# Inverse-square scaling of planar cell-to-cell interference

In a planar floating-gate array, let the length, width and spacing of the cells all equal one feature size $F$, and keep the floating-gate height and the planar dielectrics fixed. The coupling ratio between facing floating gates then grows as $F^{-2}$ while it is small. This page derives the law, the full expression behind it and the resulting threshold shift.

## Premises and notation

1. **Geometry.** Each floating gate is a conducting box with base $F\times F$ and height $h$. The boxes form a square array with a gap $F$ between neighbours in both directions, so the pitch is $2F$.
2. **Planar dielectrics.** Below each floating gate lies a tunnel dielectric of relative permittivity $k_1$ and thickness $t_1$, with the channel under it. Above lies a blocking dielectric of relative permittivity $k_2$ and thickness $t_2$, with the control gate on top. Both cover the full base area $F^2$. The control gate does not reach down between the floating gates.
3. **Facing plates.** The gaps are filled with a dielectric of relative permittivity $k_x$. Each pair of facing surfaces is treated as a parallel-plate capacitor with a uniform field. Fringing fields, diagonal neighbours and the coupling of a floating gate to a foreign channel or control gate are left out.
4. **Scaling rule.** $F$ varies, while $h$, $t_1$, $t_2$, $k_1$, $k_2$ and $k_x$ stay fixed.

Potentials are measured from the channel, which is held at zero. Constant contact potentials between the materials add constants to the charge balance and drop out of every change computed below.

The disturbed cell is the *victim*, with index 0. The neighbour that disturbs it is the *aggressor*, with index 1. The **coupling ratio** is the change of the victim's floating-gate potential per unit change of the aggressor's:

$$
r=\left.\frac{\partial V_0}{\partial V_1}\right|_{Q_0}
$$

Here the victim's charge $Q_0$, the control gates, the channel and the other floating gates' potentials are held fixed. A later section releases the last condition.

## Step 1: the capacitances

Take two plates of area $A$ at distance $d$, carrying charges $\pm q$. Gauss's law gives the uniform field $q/(\varepsilon_0 kA)$ between them. The voltage is this field times $d$, so the capacitance is $\varepsilon_0 kA/d$.

For the two planar dielectrics the area is $F^2$:

$$
C_1=\frac{\varepsilon_0k_1F^2}{t_1},\qquad C_2=\frac{\varepsilon_0k_2F^2}{t_2}.
$$

For two facing sidewalls the area is $Fh$ and the distance is $F$:

$$
C_x=\frac{\varepsilon_0k_x\,(Fh)}{F}=\varepsilon_0k_xh .
$$

The feature size cancels. When the cell shrinks, the sidewall loses width in the same proportion as the gap narrows, so $C_x$ stays constant. The planar capacitances meanwhile fall as $F^2$. This contrast is the origin of the scaling law.

## Step 2: charge balance on the victim

The victim has four facing neighbours, each coupled to it by $C_x$. With control-gate potential $U_0$, its charge is

$$
Q_0=C_1V_0+C_2(V_0-U_0)+C_x\sum_{j=1}^{4}(V_0-V_j).
$$

Change $V_1$ by $\mathrm dV_1$ and hold $Q_0$, $U_0$, $V_2$, $V_3$ and $V_4$ fixed. The differential of the balance is

$$
0=(C_1+C_2+4C_x)\,\mathrm dV_0-C_x\,\mathrm dV_1 .
$$

Define the total capacitance $C_S=C_1+C_2+4C_x$. Then

$$
r=\frac{C_x}{C_S}=\frac{C_x}{C_1+C_2+4C_x}.
$$

## Step 3: the dependence on feature size

Collect the planar dielectrics in one constant, which has the dimension of an inverse length:

$$
\kappa=\frac{k_1}{t_1}+\frac{k_2}{t_2}.
$$

Then $C_1+C_2=\varepsilon_0\kappa F^2$. The ratio of sidewall to planar capacitance is

$$
x=\frac{C_x}{C_1+C_2}=\frac{k_xh}{\kappa F^2}=\frac{k_xh/F^2}{k_1/t_1+k_2/t_2}.
$$

Define a length $F_0$ that does not depend on $F$:

$$
F_0=\sqrt{\frac{k_xh}{\kappa}},\qquad x=\left(\frac{F_0}{F}\right)^2 .
$$

Dividing the numerator and denominator of $r$ by $C_1+C_2$ gives

$$
r=\frac{x}{1+4x}=\frac{F_0^2}{F^2+4F_0^2}.
$$

For $4x\ll1$ the denominator $1+4x$ tends to 1, and the inverse-square law follows:

$$
\boxed{\,r\simeq x=\frac{k_xh/F^2}{k_1/t_1+k_2/t_2}\propto F^{-2}\,}
$$

Equivalently, $F^2r\to F_0^2$ as $F\to\infty$ under the scaling rule.

## Step 4: how small is small

The difference between the law and the full expression follows by subtraction:

$$
x-r=x-\frac{x}{1+4x}=\frac{4x^2}{1+4x}=4x\,r .
$$

The inverse-square law therefore overestimates $r$ by the relative amount $4x$. To keep this excess at or below a tolerance $\delta$, one needs $4F_0^2/F^2\le\delta$, or

$$
F\ge F_\delta=\frac{2F_0}{\sqrt\delta}.
$$

The local exponent shows the same departure as a slope. From $\ln r=\ln F_0^2-\ln(F^2+4F_0^2)$,

$$
\frac{\mathrm d\ln r}{\mathrm d\ln F}=-\frac{2F^2}{F^2+4F_0^2}=-\frac{2}{1+4x}.
$$

The exponent approaches $-2$ for $F\gg2F_0$ and equals $-1$ at $F=2F_0$. For $F\to0$ the ratio approaches $1/4$: the four sidewall capacitors then dominate $C_S$, and each neighbour contributes a quarter of it.

## Step 5: from potential to threshold shift

Interference is read as a shift of the victim's threshold voltage, defined at its control gate. Three further premises connect this shift to $r$:

- A cell reaches threshold when its own floating gate reaches a fixed potential $V^*$.
- The aggressor sits on the adjacent word line, so its control gate stays at a fixed potential while the victim is read.
- The potentials of the remaining floating gates are the same before and after the aggressor is programmed. During the aggressor's own read this includes the victim's floating gate.

Let programming change the aggressor's charge by $\Delta Q$.

**Reading the aggressor.** At threshold its floating gate is at $V^*$ both before and after programming. Of the terms in its charge balance, the control-gate term alone changes:

$$
\Delta Q=-C_2\,\Delta V_{T1}.
$$

Added electrons, with $\Delta Q<0$, thus raise the threshold.

**Reading the victim.** The victim's floating gate is at $V^*$ in both reads, and the aggressor's control gate is fixed. The aggressor's balance then gives $\Delta Q=C_S\,\Delta V_1$. The victim's charge has not changed, so its own balance gives

$$
0=-C_2\,\Delta V_{T0}-C_x\,\Delta V_1 .
$$

Solve for the victim's shift and insert the two expressions for $\Delta Q$:

$$
\Delta V_{T0}=-\frac{C_x}{C_2}\,\frac{\Delta Q}{C_S}=\frac{C_x}{C_S}\,\Delta V_{T1}=r\,\Delta V_{T1}.
$$

Under these premises the coupling ratio is also the ratio of threshold shifts, and the victim's shift per volt of aggressor shift inherits the inverse-square law.

## Step 6: letting the other gates float

Up to here the other floating gates were held at fixed potentials. Now hold their charges fixed instead, in an infinite array with all control gates and channels at fixed potentials. Put a charge $\Delta Q$ on the aggressor and let every floating-gate potential respond.

For each cell $i$ the charge balance reads

$$
C_S\,\Delta V_i-C_x\sum_{j\sim i}\Delta V_j=\Delta Q\,\delta_{i1},
$$

where $j\sim i$ runs over the four facing neighbours. Let $A$ be the matrix with entry 1 for facing neighbours and 0 otherwise. Division by $C_S$ gives

$$
(1-rA)\,\Delta V=\frac{\Delta Q}{C_S}\,e_1,
\qquad
\Delta V=\frac{\Delta Q}{C_S}\sum_{n=0}^{\infty}r^nA^n e_1 ,
$$

where $e_1$ is 1 on the aggressor and 0 elsewhere. The series converges because each row of $A$ sums to 4 and $4r=4x/(1+4x)<1$.

The entry $(A^n)_{ij}$ counts the walks of $n$ nearest-neighbour steps from $j$ to $i$. Two sets of walks are needed.

- **From the aggressor back to itself.** There is one walk of zero steps and there are four of two steps. Odd numbers of steps cannot return.
- **From the aggressor to the victim.** There is one walk of one step. A three-step walk has either two steps towards the victim's side and one back, in 3 orders, or one step towards it and a sideways pair that cancels, in 6 orders. This makes 9 walks. Even numbers of steps cannot arrive.

The ratio of the two potential changes is therefore

$$
\rho=\frac{\Delta V_0}{\Delta V_1}=\frac{r+9r^3+O(r^5)}{1+4r^2+O(r^4)}=r+5r^3+O(r^5).
$$

Since $r=x-4x^2+O(x^3)$, also $\rho=x+O(x^2)$. The leading term, and with it the $F^{-2}$ law, is the same whether the other floating gates are held or left floating.

## Numerical illustration

Consider a model array with $F=$ 20 nm and thin floating gates of height $h=$ 10 nm. The dielectric parameters are assumed, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| gap permittivity $k_x$ | 4 |
| tunnel dielectric $k_1$, $t_1$ | 4, 8 nm |
| blocking dielectric $k_2$, $t_2$ | 20, 10 nm |
| aggressor threshold shift $\Delta V_{T1}$ | 3 V |

**Capacitances.** Expressed as elementary charges per volt, $C_x/e$ is 2.21 V⁻¹ and $(C_1+C_2)/e$ is 55.3 V⁻¹.

**Coupling ratio.** The planar constant is $\kappa=$ 2.50 nm⁻¹, which gives $F_0=$ 4 nm. The inverse-square law yields $x=$ 0.0400. The full facing-plate expression yields $r=$ 0.0345. The law thus overestimates $r$ by $4x=$ 16 %. With the other gates floating, $r+5r^3$ gives 0.0347.

**Scaling.** The local exponent at this feature size is −1.72. For a tolerance of 10 %, the inverse-square law requires $F\ge$ 25.3 nm, and the cell lies below that bound. Halving the feature size from $2F$ to $F$ multiplies $r$ by

$$
\frac{r(F)}{r(2F)}=\frac{4F^2+4F_0^2}{F^2+4F_0^2},
$$

which is 3.59 here, against the factor 4 of the pure inverse-square law.

As $F$ shrinks, the full coupling ratio bends away from the straight inverse-square line and levels off towards $1/4$. Both are plotted against the feature size on logarithmic axes, with $h=$ 10 nm and the dielectric parameters of the table held fixed. The vertical line marks $F_\delta$ for the tolerance of 10 %; to its right the two curves nearly coincide.

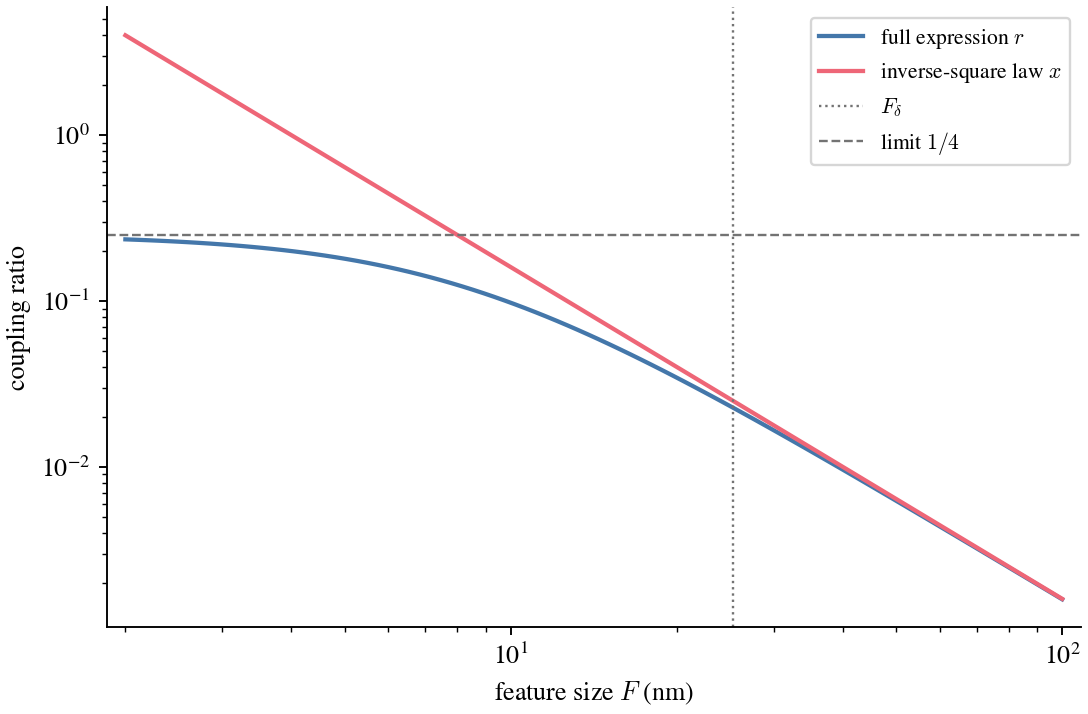

**Threshold shift.** Under the premises of Step 5, the assumed aggressor shift moves the victim's threshold by $r\,\Delta V_{T1}=$ 0.103 V.